# Extracting electrothermal parameters from the turning point of a SiGe transistor

## Problem

A trench-isolated SiGe transistor has thermal resistance $R_{th}$ = 3000 K/W, with standard error 60 K/W. Its surroundings are at $T_0$ = 300 K, with standard error 0.2 K. At each fixed collector-emitter voltage $V_{CE}$, the collector current $I_C$ is forced in steps, and thermal steady state is reached before each reading. The current $I^*$ is the one at which the measured slope $dV_{BE}/dI_C$ crosses zero.

The following readings, including the stated errors, are made for this exercise.

| $V_{CE}$ (V) | $I^*$ (mA) |
|---:|---:|
| 1.5 | 10.08 |
| 2.0 | 6.38 |
| 2.5 | 4.53 |
| 3.0 | 3.58 |

The slope has an independent standard error $u_r$ = 0.05 Ω at each crossing, which includes the rounding of the current. At $V_{CE}$ = 2.0 V the base-emitter voltage at the crossing is $V^*$ = 852 mV, with standard error $u_V$ = 0.5 mV.

Find the temperature coefficient $\phi$, the input-referred resistance $R_T$ and the saturation current $I_{S0}$, with their standard errors. Then find the collector-emitter voltage at or below which no turning point exists.

## Model and turning point

The transistor operates in the forward active region. Four premises define the model:

- At temperature $T_0$ the junction follows $V_{T0}\ln(I_C/I_{S0})$, with $V_{T0}=k_BT_0/q$.
- The emitter and base resistances, referred to the collector current, add $R_T I_C$ with constant $R_T$.
- The dissipated power is taken as $V_{CE}I_C$, so the temperature rise is $R_{th}V_{CE}I_C$ with constant $R_{th}$.
- At fixed current, $V_{BE}$ falls by a constant $\phi>0$ per kelvin of temperature rise.

Together they give

$$V_{BE}=V_{T0}\ln\frac{I_C}{I_{S0}}+R_TI_C-\phi R_{th}V_{CE}I_C .$$

At fixed $V_{CE}$ the first two derivatives are

$$\frac{dV_{BE}}{dI_C}=\frac{V_{T0}}{I_C}+R_T-\phi R_{th}V_{CE},\qquad
\frac{d^2V_{BE}}{dI_C^2}=-\frac{V_{T0}}{I_C^2}<0 .$$

If $\phi R_{th}V_{CE}>R_T$, the slope vanishes at

$$I^*=\frac{V_{T0}}{\phi R_{th}V_{CE}-R_T},$$

and the negative second derivative makes this point a maximum of $V_{BE}$. If $\phi R_{th}V_{CE}\le R_T$, the slope is positive at every finite positive current, and there is no turning point.

When the maximum exists, $V_{BE}$ tends to $-\infty$ both as $I_C\to0$ and as $I_C\to\infty$. Each voltage below the maximum therefore belongs to two currents. Forcing the current selects one point of the curve at a time, which is why the sweep can pass through the maximum.

## Why the slope is used to locate the maximum

Let $x=I_C/I^*$. Inserting $I^*$ into the model gives

$$V^*-V_{BE}(xI^*)=V_{T0}\,(x-1-\ln x).$$

With $V_{T0}$ = 25.85 mV, all currents from 0.816 $I^*$ to 1.21 $I^*$ give a voltage within $u_V$ of the maximum. A voltage reading with this error locates the current poorly, so the zero of the slope is used instead.

The slope also has a simple error law. Let the measured slope contain an offset $\delta$ that is constant near the crossing. The crossing then satisfies

$$\frac{V_{T0}}{I^*}=\phi R_{th}V_{CE}-R_T-\delta .$$

The quantity $y=V_{T0}/I^*$ is thus shifted by exactly $-\delta$. Its standard error is $u_r$ at every voltage, so the points carry equal weight in a straight-line fit.

## Inferring $\phi$ and $R_T$

The line to fit is $y=bV_{CE}-R_T$, with $b=\phi R_{th}$. The four values of $y$, in order of rising voltage, are 2.56, 4.05, 5.71 and 7.22 Ω.

Let bars denote means over the $n=4$ points, and let $S=\sum_k(V_k-\bar V)^2$, where $V_k$ are the collector-emitter voltages. Minimising the sum of squared residuals gives

$$b=\frac{\sum_k(V_k-\bar V)\,y_k}{S},\qquad R_T=b\bar V-\bar y,\qquad \phi=\frac{b}{R_{th}} .$$

The slope of the line is $b$ = 3.12 Ω/V. Hence

- $\phi$ = 1.04 mV/K,
- $R_T$ = 2.14 Ω.

The sum of squared residuals is 1.97 $u_r^2$. Its expected value is $(n-2)u_r^2=2u_r^2$ if the model holds and the errors are independent with variance $u_r^2$.

## Errors of $\phi$ and $R_T$

The fitted $b$ is a linear combination of the $y_k$ with coefficients $(V_k-\bar V)/S$. These coefficients sum to zero, so $b$ and $\bar y$ are uncorrelated. The slope errors therefore contribute

$$u_b^2=\frac{u_r^2}{S},\qquad
u_{R,\mathrm{fit}}^2=u_r^2\left(\frac1n+\frac{\bar V^2}{S}\right),\qquad
\mathrm{cov}(b,R_T)=\frac{u_r^2\bar V}{S}.$$

An error in $T_0$ multiplies every $y_k$ by the same factor, and thus changes $b$ and $R_T$ in proportion. An error in $R_{th}$ enters $\phi$ but not $R_T$. For independent errors, to first order,

$$\left(\frac{u_\phi}{\phi}\right)^2=\left(\frac{u_b}{b}\right)^2+\left(\frac{u_{R_{th}}}{R_{th}}\right)^2+\left(\frac{u_{T_0}}{T_0}\right)^2,$$

$$u_{R_T}^2=u_{R,\mathrm{fit}}^2+\left(R_T\frac{u_{T_0}}{T_0}\right)^2 .$$

The standard errors are $u_\phi$ = 0.026 mV/K and $u_{R_T}$ = 0.10 Ω. In $u_{R,\mathrm{fit}}^2$, the term with $\bar V^2/S$ supplies 94 % of the variance. It comes from extending the line from $\bar V$ to zero voltage, and it shrinks when the same number of voltages is spread more widely about the same mean.

## Inferring $I_{S0}$

At the turning point the two terms linear in current add up to $-V_{T0}$. The model then reduces to

$$V^*=V_{T0}\left(\ln\frac{I^*}{I_{S0}}-1\right),\qquad
I_{S0}=I^*\exp\left(-1-\frac{V^*}{V_{T0}}\right).$$

The reading at 2.0 V gives $I_{S0}$ = 1.14 × 10⁻¹⁷ A.

A slope offset $\delta$ changes $\ln I^*$ by $\delta/y$ to first order. Differentiating $\ln I_{S0}$ with respect to $V^*$ and $T_0$ supplies the other two terms:

$$\left(\frac{u_{I_{S0}}}{I_{S0}}\right)^2=\left(\frac{u_r}{y}\right)^2+\left(\frac{u_V}{V_{T0}}\right)^2+\left(\frac{V^*}{V_{T0}}\frac{u_{T_0}}{T_0}\right)^2 .$$

The three contributions are 1.2 %, 1.9 % and 2.2 %, which combine to 3.2 %. The factor $V^*/V_{T0}$ = 33.0 amplifies the relative temperature error.

## The voltage limit

The turning point disappears at

$$V_c=\frac{R_T}{\phi R_{th}}=\frac{R_T}{b}.$$

The errors of $R_{th}$ and $T_0$ cancel in this ratio. The correlated errors of $b$ and $R_T$ remain, and to first order they give

$$u_{V_c}^2=\frac{u_{R,\mathrm{fit}}^2+V_c^2u_b^2-2V_c\,\mathrm{cov}(b,R_T)}{b^2}
=\frac{u_r^2}{b^2}\left[\frac1n+\frac{(\bar V-V_c)^2}{S}\right].$$

The result is $V_c$ = 0.686 V with standard error 0.024 V. Omitting the covariance would give the larger value 0.035 V. This limit extends the fitted line below the measured voltages, so it requires the model's premises to hold there too.

The four points lie close to a straight line, which reaches zero at $V_c$, well below the lowest measured voltage. Plotted are the values of $y=V_{T0}/I^*$ and the fitted line $bV_{CE}-R_T$ against $V_{CE}$, with $T_0$ fixed at 300 K. At zero voltage the extended line meets the vertical axis at $-R_T$.

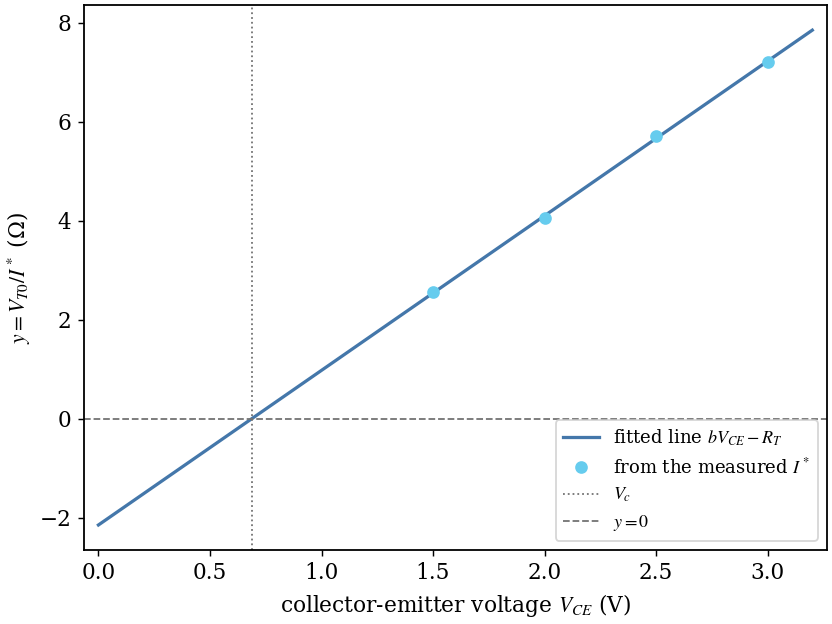

## Forward check

At $V_{CE}$ = 2.0 V the fitted $\phi$ and $R_T$ predict a turning point at 6.30 mA. With the inferred $I_{S0}$, the predicted maximum is 851.7 mV, which differs from the reading by less than $u_V$.